ALLOY SCATTERING IN A STRAINED QUANTUM WELL, FROM FOUR SITES

Student: The alloy-scattering rate of holes in a quantum well is stated as

1/τ = m Ω x(1−x) U² J / ħ³, with J = ∫|ψ(z)|⁴ dz over the alloy.

The fourth power looks arbitrary to me. I would have expected |ψ|², because that is the probability of finding the hole in the alloy.

Lecturer: Four atoms are enough to decide between them. First the symbols. The well is a random alloy Ge₁₋ₓSnₓ between Ge barriers. Hole energy is counted upward from the band edge into the valence band. A hole on a Sn site has an energy that differs by U from its energy on a Ge site. Ω is the volume per atom, m the in-plane mass, and ψ(z) the normalised wave function across the well. We assume one parabolic subband, hard walls, and site occupations that are independent of each other. Strain enters through the values given to m, U and Ω.

Student: Then the average alloy already has a potential. Why isn't that what scatters?

Lecturer: Let c = 1 on a Sn site and c = 0 on a Ge site. The site energy is cU, and its mean is xU. That mean is the same on every alloy site, so it shifts all levels of the well together and connects no two different states. What remains is δ = (c − x)U. Its mean is zero, and its mean square is

⟨δ²⟩ = [x(1−x)² + (1−x)x²] U² = x(1−x)U².

Student: That explains x(1−x). Now the four atoms.

Lecturer: Take two layers, at z = d and z = 2d, with hard walls at z = 0 and z = 3d. The well width is the distance between the planes where ψ vanishes, so L = 3d. A hole hops between the layers with amplitude −t, where t > 0. The matrix across the well is

 0  −t
−t   0

and its lowest state is (1, 1)/√2 with energy −t. Each layer carries probability 1/2.

In the plane take two columns, A and B, closed into a ring. Their two Bloch waves are (1, 1)/√2 and (1, −1)/√2. Call them k and k′. With one column there would be a single Bloch wave and no k′ to scatter into, so two columns are the fewest that will do.

Student: So the incoming state has amplitude 1/2 on all four sites, and the outgoing one has +1/2 on column A and −1/2 on column B.

Lecturer: Yes. The disorder is diagonal in the sites, so its matrix element between the two states is

V = (U/4) n, with n = c(A1) + c(A2) − c(B1) − c(B2).

The mean x has dropped out, since it appears twice with each sign.

Student: But n can be zero. For that arrangement nothing scatters.

Lecturer: True for that arrangement, and the formula speaks of the average over arrangements. There are sixteen of them. Write q = 1 − x and collect them by n:

n = 0: probability x⁴ + 4x²q² + q⁴
n = +1 or −1: probability 2xq(x² + q²) each
n = +2 or −2: probability x²q² each

At x = 0.07 these are 0.765, 0.113 and 0.00424. The mean square follows in closed form:

⟨n²⟩ = 2·1·2xq(x² + q²) + 2·4·x²q² = 4xq(x² + 2xq + q²) = 4xq,

because x + q = 1. Hence

⟨V²⟩ = (U²/16)·4x(1−x) = x(1−x)U²/4.

With an assumed U of 0.5 eV, the root-mean-square matrix element is 63.8 meV.

Student: And where is the fourth power in that 1/4?

Lecturer: In the site amplitudes. One site contributes δ times the product of the outgoing and incoming amplitudes. Each amplitude contains the factor ψⱼ of its layer, so the product contains ψⱼ². Independent sites have no cross terms on average, so we add the squares of these products, and the squares contain ψⱼ⁴. For N_c columns every in-plane Bloch wave has modulus squared 1/N_c on each column. The sum over columns then gives

⟨|V|²⟩ = x(1−x)U² · N_c · (1/N_c²) · Σⱼ ψⱼ⁴ = x(1−x)U² Σⱼ ψⱼ⁴ / N_c.

For our four sites Σⱼ ψⱼ⁴ = 1/4 + 1/4 = 1/2 and N_c = 2, which returns 1/4. Your |ψ|² would have put 1 in place of 1/2, since the probabilities add up to 1.

Student: You lean on the missing cross terms. Suppose the atoms are not independent.

Lecturer: Then the four sites show the change at once. Let each column hold two equal atoms, while the two columns stay independent. Now n = 2(cA − cB), and ⟨n²⟩ = 4·2xq = 8xq. The mean square matrix element has doubled with the same composition. Independence of the sites is therefore a premise of the result.

Student: And "over the alloy"?

Lecturer: Replace layer 2 by pure Ge, and set its site energy to the alloy mean so that ψ stays as it was. There δ = 0, and the sum keeps the 1/4 of layer 1. A layer without disorder drops out of the sum, even though the hole visits it.

Student: I have a larger objection. Four sites have a handful of discrete levels, and a scattering rate needs a continuum. Your k and k′ need not even have the same energy.

Lecturer: Both points are right. The four sites supply the matrix element, and the density of final states has to come from a layer of large area. What allows us to join them is a quantity that doesn't depend on the number of columns. Let s be the area per column, so the layer has area A = N_c s. Then

A⟨|V|²⟩ = x(1−x)U² s Σⱼ ψⱼ⁴,

and N_c has gone. Two columns give the same value as any larger number. In the large layer there are states k and k′ of equal energy, and their moduli on the sites are those we used.

Student: Then do the large layer.

Lecturer: For weak disorder we use Fermi's golden rule, averaged over arrangements:

1/τ = (2π/ħ) Σ_k′ ⟨|V|²⟩ δ(E′ − E)(1 − cos θ).

Here δ( ) is the delta function and θ the angle between k and k′. The factor 1 − cos θ measures the loss of forward momentum. Since ⟨|V|²⟩ doesn't depend on θ, the cosine averages to zero and the factor becomes 1.

For the parabolic subband E = ħ²k²/(2m), the states up to energy E fill a circle of area πk². Per unit area of the layer and for one spin label their number is πk²/(2π)² = mE/(2πħ²). The density of final states is the derivative, m/(2πħ²).

Student: Shouldn't there be a factor 2 for spin?

Lecturer: We assume that the site energy acts alike on both spin labels and doesn't flip them. A hole then scatters into states of its own label, so the factor is 1. Put together,

1/τ = (2π/ħ) · A⟨|V|²⟩ · m/(2πħ²) = (m/ħ³) · A⟨|V|²⟩.

Now insert the four-site value. The volume per atom is Ω = s d, and L = 3d, so

A⟨|V|²⟩ = x(1−x)U² s/2 = x(1−x)U² Ω/(2d) = 3x(1−x)U² Ω/(2L).

The rate is

1/τ = 3 m Ω x(1−x) U² / (2 ħ³ L).

Student: And the general statement?

Lecturer: Pass from site amplitudes to a wave function by ψ(zⱼ)² = ψⱼ²/d. Then

s Σⱼ ψⱼ⁴ = s d · [d Σⱼ ψ(zⱼ)⁴] = Ω · [d Σⱼ ψ(zⱼ)⁴].

The bracket is the layer sum that stands for J = ∫|ψ|⁴dz, and the formula you quoted at the start follows. In a continuous well with infinite walls, ψ = √(2/L) sin(πz/L), and

J = (4/L²) ∫ sin⁴(πz/L) dz = (4/L²)(3L/8) = 3/(2L).

The two-layer sum is d·[1/(4d²) + 1/(4d²)] = 1/(2d) = 3/(2L). The two agree exactly.

Student: That smells of coincidence. For a well of 12 nm your layers are 4 nm apart. No one would call that a crystal.

Lecturer: Then put in N layers, with L = (N + 1)d. The lowest state of the chain is

ψⱼ = √(2/(N+1)) sin(πj/(N+1)), j = 1 … N.

It vanishes at both walls, and hopping returns −2t cos(π/(N+1)) times the same state. The other standing waves have π replaced by 2π, 3π, … Nπ, and their cosines are smaller, so this one lies lowest. Now use

sin⁴a = 3/8 − (1/2)cos 2a + (1/8)cos 4a, with a = πj/(N+1),

and sum over j = 0 … N, where j = 0 adds nothing. The cosines are real parts of equally spaced points on the unit circle. The sum of cos 2a vanishes for N ≥ 1. The sum of cos 4a vanishes when N + 1 doesn't divide 2, that is, for N ≥ 2. What is left is 3(N+1)/8, so

Σⱼ ψⱼ⁴ = [4/(N+1)²]·[3(N+1)/8] = 3/(2(N+1)),

and division by d gives 3/(2L) for every N ≥ 2.

Student: So with Ω and L held fixed, the number of layers doesn't matter once there are two. What does one layer do?

Lecturer: It fails, and that makes two the smallest number. With N = 1 we have ψ₁ = 1 and L = 2d, so J = 1/d = 2/L. This is 4/3 of the correct value, because the sum of cos 4a no longer vanishes.

Student: I'd like to see that in numbers.

Lecturer: We need a model well. The width of 12 nm and x = 0.07 are given. The mass m = 0.1 free-electron masses and the volume Ω = 0.023 nm³ are assumed, as U was, so the rates and mobilities below belong to the model. For the many-layer case assume 80 equal intervals between the walls, hence 79 layers spaced by 0.150 nm.

1 layer: J = 0.167 nm⁻¹, 1/τ = 1.24 × 10¹¹ s⁻¹
2 layers: J = 0.125 nm⁻¹, 1/τ = 9.33 × 10¹⁰ s⁻¹
79 layers: J = 0.125 nm⁻¹, 1/τ = 9.33 × 10¹⁰ s⁻¹
continuous well: J = 0.125 nm⁻¹, 1/τ = 9.33 × 10¹⁰ s⁻¹

The last three lines are the same result. The momentum relaxation time is τ = 10.7 ps.

Student: Can I picture J without the algebra?

Lecturer: Its inverse is a width. A hole spread evenly over a width w has |ψ|² = 1/w and J = 1/w. Our well has 1/J = 2L/3, here 8 nm. In the two-layer model this is 2d: two layers, evenly occupied, each standing for a slab of thickness d. The hole scatters as if it were spread evenly over two thirds of the well.

The plot below shows L|ψ|² against z/L for the continuous well and for this even spread, centred in the well; in these scaled quantities the curves are the same for every width L. The two curves cross at the positions of the two layers, z = L/3 and z = 2L/3.

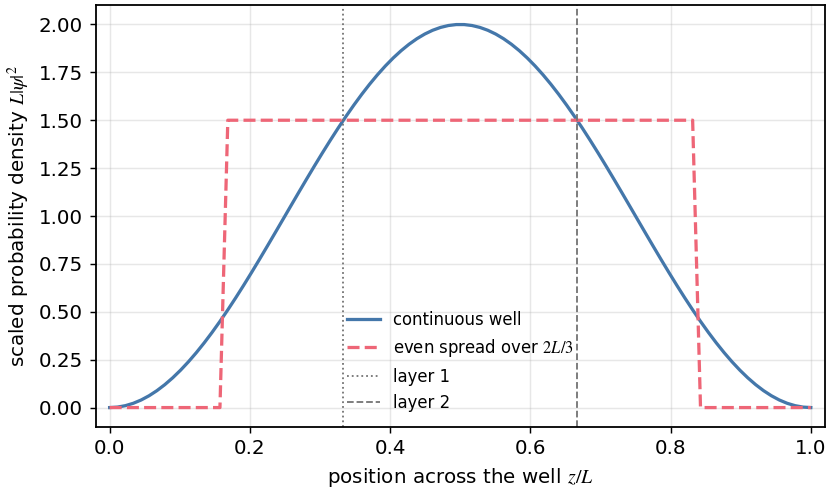

Student: Now the mobility. I see one factor m in the rate, yet the claim is μ ∝ L/m².

Lecturer: The second factor comes from the response to the field. Let f be the occupation of a state. Scattering from k to k′ is as strong as from k′ to k, so the terms with the product f f′ cancel in the total momentum change. The outgoing directions average to zero, which leaves each hole losing its momentum p at the rate p/τ. Our τ doesn't depend on energy, so the same τ applies to the whole gas. In a steady field 𝓔 the force balances the loss:

e𝓔 = p/τ, with p = m v.

Therefore v = (eτ/m)𝓔, and with alloy scattering as the sole process in the model

μ = eτ/m = 2 e ħ³ L / [3 m² Ω x(1−x) U²].

One m counts the final states, and the other is the inertia of the hole. For the model well μ = 1.89 × 10⁵ cm²/(V s).

Student: Then a wider well beats alloy scattering, but a lighter mass does it faster.

Lecturer: At fixed x, U and Ω, and with one subband still taking part, yes. Doubling L in the model gives 3.77 × 10⁵ cm²/(V s), which is twice the first value. Doubling m at the original width gives 4.71 × 10⁴ cm²/(V s), a quarter of it.

Student: What if strain halves the mass, but the layer has to be half as thick to stay strained?

Lecturer: The mass contributes a factor 4 and the width a factor 1/2. The mobility doubles, to 3.77 × 10⁵ cm²/(V s) in the model.

Student: So of the whole formula, the four atoms carry x(1−x)U², the fourth power and the 3/(2L), while the large layer adds m/ħ³.

Lecturer: Yes, and the volume Ω joins the two parts: it turns the area per column and the layer spacing into a property of the atom, s d = Ω.